\paragraph{The statement and its premises.}
A wire occupies $0\le x\le L$. An ideal voltage source drives the end $x=0$, and the end $x=L$ is open. The capacitance per length $c$ is constant. The resistance per length is
\begin{equation}
r(x)=r_0\,[1+\eta(x)],\qquad \langle\eta(x)\rangle=0,\qquad
\langle\eta(x)\eta(x')\rangle=s^2e^{-|x-x'|/a},
\label{eq:premise}
\end{equation}
where angle brackets denote the average over an ensemble of wires, $r_0$ is the mean resistance per length, $s$ is the relative standard deviation at a point and $a$ is the correlation length. In each wire $r$ lies between two positive bounds, $r_{\min}\le r(x)\le r_{\max}$. Inductance and leakage are set to zero. With $T$ the Elmore delay at the open end, the claim is
\begin{equation}
\frac{\operatorname{Var}T}{\langle T\rangle^2}\to
\begin{cases}
\dfrac{8}{3}\,\dfrac{a}{L}\,s^2, & a/L\to0,\\
s^2, & a/L\to\infty .
\end{cases}
\label{eq:claim}
\end{equation}
The first line means that the ratio of the two sides tends to 1. The comments below prove both lines and supply the formula that joins them.

\paragraph{On the premises: is there such a wire?}
A Gaussian $\eta$ takes values below $-1$ with nonzero probability, and $r$ would then be negative. The premises do not ask for a Gaussian. Let $\eta$ jump between $+s$ and $-s$, with $s<1$, with equal probability for either sign at $x=0$, and let the number $N$ of jumps between $x$ and $x'$ be Poisson distributed with mean $m=|x-x'|/(2a)$. Then
\begin{equation}
\langle\eta(x)\eta(x')\rangle=s^2\sum_{N=0}^{\infty}(-1)^N\frac{m^N}{N!}e^{-m}
=s^2e^{-2m}=s^2e^{-|x-x'|/a},
\end{equation}
and $r$ stays between $r_0(1-s)$ and $r_0(1+s)$. The premises are therefore consistent.

\paragraph{On ``Elmore delay'': where the weight $L-x$ comes from.}
The wire is discharged at first, and at $t=0$ the source steps to $V_0$. The convention for the delay is
\begin{equation}
T=\int_0^\infty\left[1-\frac{v(L,t)}{V_0}\right]dt .
\label{eq:def}
\end{equation}
With the current $i$ positive towards the open end, Ohm's law and charge conservation read
\begin{equation}
\frac{\partial v}{\partial x}=-r\,i,\qquad
\frac{\partial i}{\partial x}=-c\,\frac{\partial v}{\partial t},\qquad
v(0,t)=V_0,\qquad i(L,t)=0 .
\label{eq:line}
\end{equation}
Integrating the second equation from $x$ to $L$ shows that $i(x,t)$ is the rate of change of the charge beyond $x$,
\begin{equation}
i(x,t)=\frac{\partial q}{\partial t},\qquad q(x,t)=c\int_x^L v(x',t)\,dx',\qquad q(x,0)=0 .
\end{equation}
Integrating the first equation along the wire gives $V_0-v(L,t)=\int_0^L r\,i\,dx$. A time integral up to $\tau$ then yields
\begin{equation}
\int_0^\tau[V_0-v(L,t)]\,dt=\int_0^L r(x)\,q(x,\tau)\,dx .
\label{eq:finite}
\end{equation}
When the wire is fully charged, $q=cV_0(L-x)$. Thus
\begin{equation}
T=c\int_0^L r(x)\,(L-x)\,dx .
\label{eq:elmore}
\end{equation}
A piece of resistance at $x$ delays the signal in proportion to the capacitance it must charge, which is the capacitance beyond it.

\paragraph{On ``fully charged'': the limit $\tau\to\infty$.}
Put $w=V_0-v$. Equations \eqref{eq:line} give $c\,\partial_t w=\partial_x(r^{-1}\partial_x w)$ with $w(0,t)=0$ and $\partial_xw/r=0$ at $x=L$. Multiply by $2w/c$ and integrate by parts; the boundary terms vanish, and at a jump of $r$ both $w$ and $\partial_xw/r$ are continuous. Hence
\begin{equation}
\frac{d}{dt}\int_0^Lw^2dx=-\frac{2}{c}\int_0^L\frac{(\partial_xw)^2}{r}\,dx
\le-\frac{2}{c\,r_{\max}}\int_0^L(\partial_xw)^2dx .
\end{equation}
Since $w(0,t)=0$, the Cauchy--Schwarz inequality gives $w(x,t)^2\le x\int_0^L(\partial_xw)^2dx$, and integration over $x$ gives $\int_0^L w^2dx\le\frac12L^2\int_0^L(\partial_xw)^2dx$. Therefore
\begin{equation}
\frac{d}{dt}\int_0^Lw^2dx\le-\frac{4}{c\,r_{\max}L^2}\int_0^Lw^2dx ,
\end{equation}
so $\int_0^L w^2dx$ decays at least exponentially. The charge still missing beyond $x$ obeys
\begin{equation}
|cV_0(L-x)-q(x,\tau)|\le c\int_0^L|w|\,dx\le c\sqrt{L}\left(\int_0^Lw^2dx\right)^{1/2}\to0 ,
\end{equation}
with a bound that does not depend on $x$. The limit may thus be taken under the integral in \eqref{eq:finite}, and \eqref{eq:elmore} holds for every $r(x)$ admitted by the premises.

\paragraph{On ``relative variance'': no expansion in $s$.}
The delay \eqref{eq:elmore} is linear in $r$. Its mean is $\langle T\rangle=r_0cL^2/2$, and
\begin{equation}
\frac{T-\langle T\rangle}{\langle T\rangle}=\frac{2}{L^2}\int_0^L(L-x)\,\eta(x)\,dx .
\label{eq:rel}
\end{equation}
Both $r_0$ and $c$ have cancelled. Square \eqref{eq:rel}, average, and measure distance from the open end by $u=(L-x)/L$. With $\lambda=a/L$,
\begin{equation}
\frac{\operatorname{Var}T}{\langle T\rangle^2}=s^2F(\lambda),\qquad
F(\lambda)=4\int_0^1\!\!\int_0^1uv\,e^{-|u-v|/\lambda}\,du\,dv ,
\label{eq:F}
\end{equation}
where $v$ now denotes the second scaled distance. Average and integral may be exchanged because $\langle|\eta(x)\eta(x')|\rangle\le s^2$ on a finite domain.

\paragraph{On the double integral: the closed form.}
The integrand is symmetric in $u$ and $v$, so the triangle $v<u$ supplies half of the integral. In that triangle
\begin{equation}
\int_0^uv\,e^{-(u-v)/\lambda}dv=\lambda u-\lambda^2\left(1-e^{-u/\lambda}\right),
\label{eq:inner}
\end{equation}
by parts. Multiplication by $8u$ and integration over $u$ give
\begin{equation}
F(\lambda)=\frac{8\lambda}{3}-4\lambda^2+8\lambda^2\int_0^1u\,e^{-u/\lambda}du .
\label{eq:half}
\end{equation}
The remaining integral is $\lambda^2-\lambda(1+\lambda)e^{-1/\lambda}$, and so
\begin{equation}
F(\lambda)=\frac{8\lambda}{3}-4\lambda^2+8\lambda^4-8\lambda^3(1+\lambda)\,e^{-1/\lambda}.
\label{eq:closed}
\end{equation}

\paragraph{On ``$a/L\to0$'': a bound in place of ``much smaller''.}
The integral in \eqref{eq:half} lies between 0 and $\int_0^1u\,du=\frac12$. Hence
\begin{equation}
\frac{8\lambda}{3}-4\lambda^2\le F(\lambda)\le\frac{8\lambda}{3}.
\label{eq:short}
\end{equation}
Division by $8\lambda/3$ puts the ratio between $1-\frac32\lambda$ and 1, which proves the first line of \eqref{eq:claim}. The short-correlation formula is also an upper bound at every $\lambda$.

\paragraph{On the term $-4\lambda^2$: which end causes it?}
Replacing the correlation function by a delta function of equal area amounts to letting $v$ run over the whole axis, because $\int_{-\infty}^{\infty}v\,e^{-|u-v|/\lambda}dv=2\lambda u$. Removing the parts $v>1$ and $v<0$ restores the wire:
\begin{equation}
\int_0^1v\,e^{-|u-v|/\lambda}dv=2\lambda u-\lambda(1+\lambda)e^{-(1-u)/\lambda}+\lambda^2e^{-u/\lambda}.
\label{eq:ends}
\end{equation}
Multiplied by $4u$ and integrated, the first term gives $8\lambda/3$. The second belongs to the driven end, $u=1$, and gives $-4\lambda^2+4\lambda^4-4\lambda^3(1+\lambda)e^{-1/\lambda}$. The third belongs to the open end, $u=0$, and gives $4\lambda^4-4\lambda^3(1+\lambda)e^{-1/\lambda}$. The sum is \eqref{eq:closed} again. The quadratic correction thus comes from the driven end, where the weight is largest; the open end, where the weight vanishes, enters at order $\lambda^4$.

\paragraph{On the factor $8/3$: why not 2?}
The total resistance $\int_0^Lr\,dx$ weights all positions equally. Its relative variance is
\begin{equation}
s^2\int_0^1\!\!\int_0^1e^{-|u-v|/\lambda}\,du\,dv
=s^2\left[2\lambda-2\lambda^2\left(1-e^{-1/\lambda}\right)\right],
\end{equation}
which approaches $2\lambda s^2$ for small $\lambda$. The delay has the weight $2u$, whose mean is 1 and whose mean square is
\begin{equation}
\int_0^1(2u)^2du=\frac43 .
\end{equation}
The product $2\lambda\cdot\frac43$ is $8\lambda/3$. Unequal weights make the averaging less effective: in this limit the delay variance equals that of an equally weighted mean of $3L/(8a)$ independent pieces, whereas the resistance variance corresponds to $L/(2a)$ pieces.

\paragraph{On ``$a/L\to\infty$'': large terms that cancel.}
Each term of \eqref{eq:closed} grows without bound as $\lambda\to\infty$, so the limit is easier to read from \eqref{eq:F}. For $z\ge0$ one has $1-z\le e^{-z}\le1$. With
\begin{equation}
\int_0^1\!\!\int_0^1uv\,|u-v|\,du\,dv=2\int_0^1u\,\frac{u^3}{6}\,du=\frac1{15},
\end{equation}
this gives
\begin{equation}
1-\frac{4}{15\lambda}\le F(\lambda)\le1 ,
\label{eq:long}
\end{equation}
which proves the second line of \eqref{eq:claim}. The closed form agrees once the exponential is carried far enough. With $z=1/\lambda$,
\begin{equation}
(1+z)e^{-z}=1-\frac{z^2}{2}+\frac{z^3}{3}-\frac{z^4}{8}+\frac{z^5}{30}+O(z^6),
\end{equation}
and insertion in \eqref{eq:closed} cancels the terms in $\lambda^4$, $\lambda^2$ and $\lambda$, leaving $F=1-4/(15\lambda)+O(\lambda^{-2})$. The constant 1 comes from the fourth-order term of this expansion.

How does the relative variance pass from one limit to the other? The plot shows $F(\lambda)$, from which $s^2$ has been divided out, together with the smaller of the two limiting formulas, $8\lambda/3$ and 1. The closed form stays below both and bends smoothly from one to the other; at $\lambda=3/8$, where the two formulas meet, it is only 0.555.

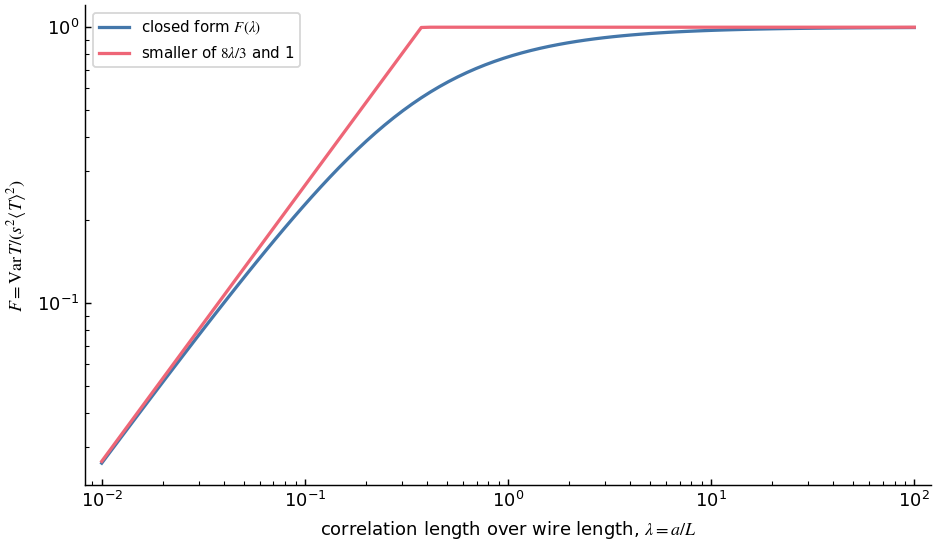

\paragraph{On the range between the limits: a millimetre wire.}
Take a model metal line of length $L=1$ mm, standing for a copper wire whose resistance varies through polishing. No property of copper enters, since $r_0$ and $c$ cancelled in \eqref{eq:rel}. The correlation length is assumed to be $a=1$ mm and the local relative standard deviation is assumed to be $s=5$\,\%; the capacitance per length is held constant, as in the premises. Then $\lambda=1.0$, and \eqref{eq:closed} gives
\begin{equation}
F=0.781,\qquad
\frac{\sqrt{\operatorname{Var}T}}{\langle T\rangle}=s\sqrt{F}=4.42\,\% .
\end{equation}
The short-correlation formula would give 8.16\,\%, which exceeds $s$ and so violates the upper bound in \eqref{eq:long}. The long-correlation formula would give $s$ itself, 5\,\%. The lower bound in \eqref{eq:long} places the spread above 4.28\,\%. In this model, length averaging over one correlation length lowers the relative standard deviation of the delay by 11.6\,\% of its local value $s$.